A small heater of power $P$ deep inside a solid of bulk conductivity $\kappa$ warms a point at distance $r$ by $P/(4\pi\kappa r)$, if Fourier's law holds. Phonons with long mean free paths add a ballistic excess, whose relative size falls steadily with $r$. The circles below come from the linear Boltzmann equation in the relaxation-time approximation, for a model solid with two phonon groups of mean free paths 20 and 500 nm. Each heater feeds the groups in the proportions in which collisions emit them.

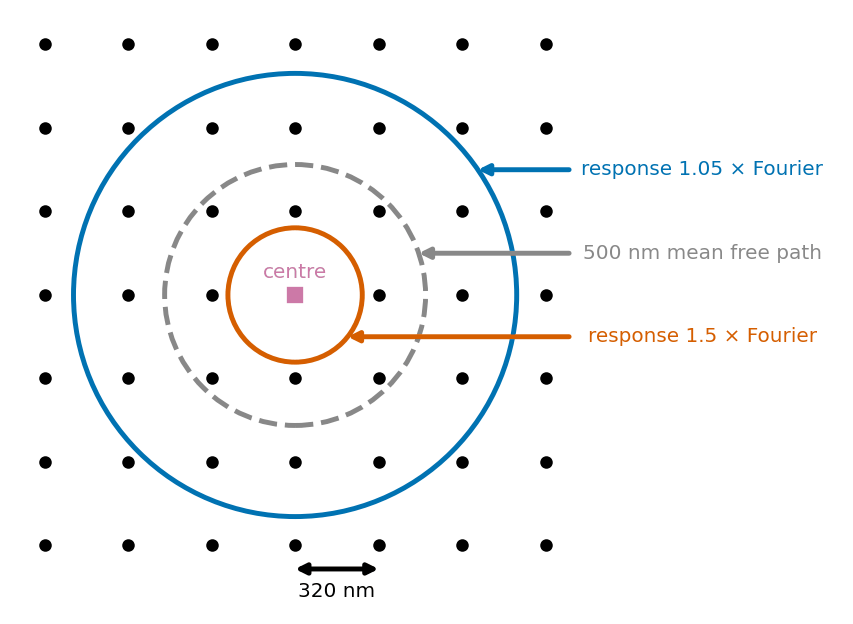

Follow the central row outwards from the pink square. The blue circle cuts it between the second and third neighbours, at about 2.7 spacings, or 0.85 µm. Beyond this distance, some 1.7 times the longer mean free path, the simple formula is good to 5%, however small the heater. At the dashed circle it is not yet that good.

To find the temperature at the centre, count the black dots inside the blue circle. Only these neighbours, and the central heater itself, need the Boltzmann response; for all others $P/(4\pi\kappa r)$ will do. Enlarging the array at this spacing leaves your count unchanged. The orange circle encloses no neighbour, so even the nearest ones exceed their Fourier values by less than half.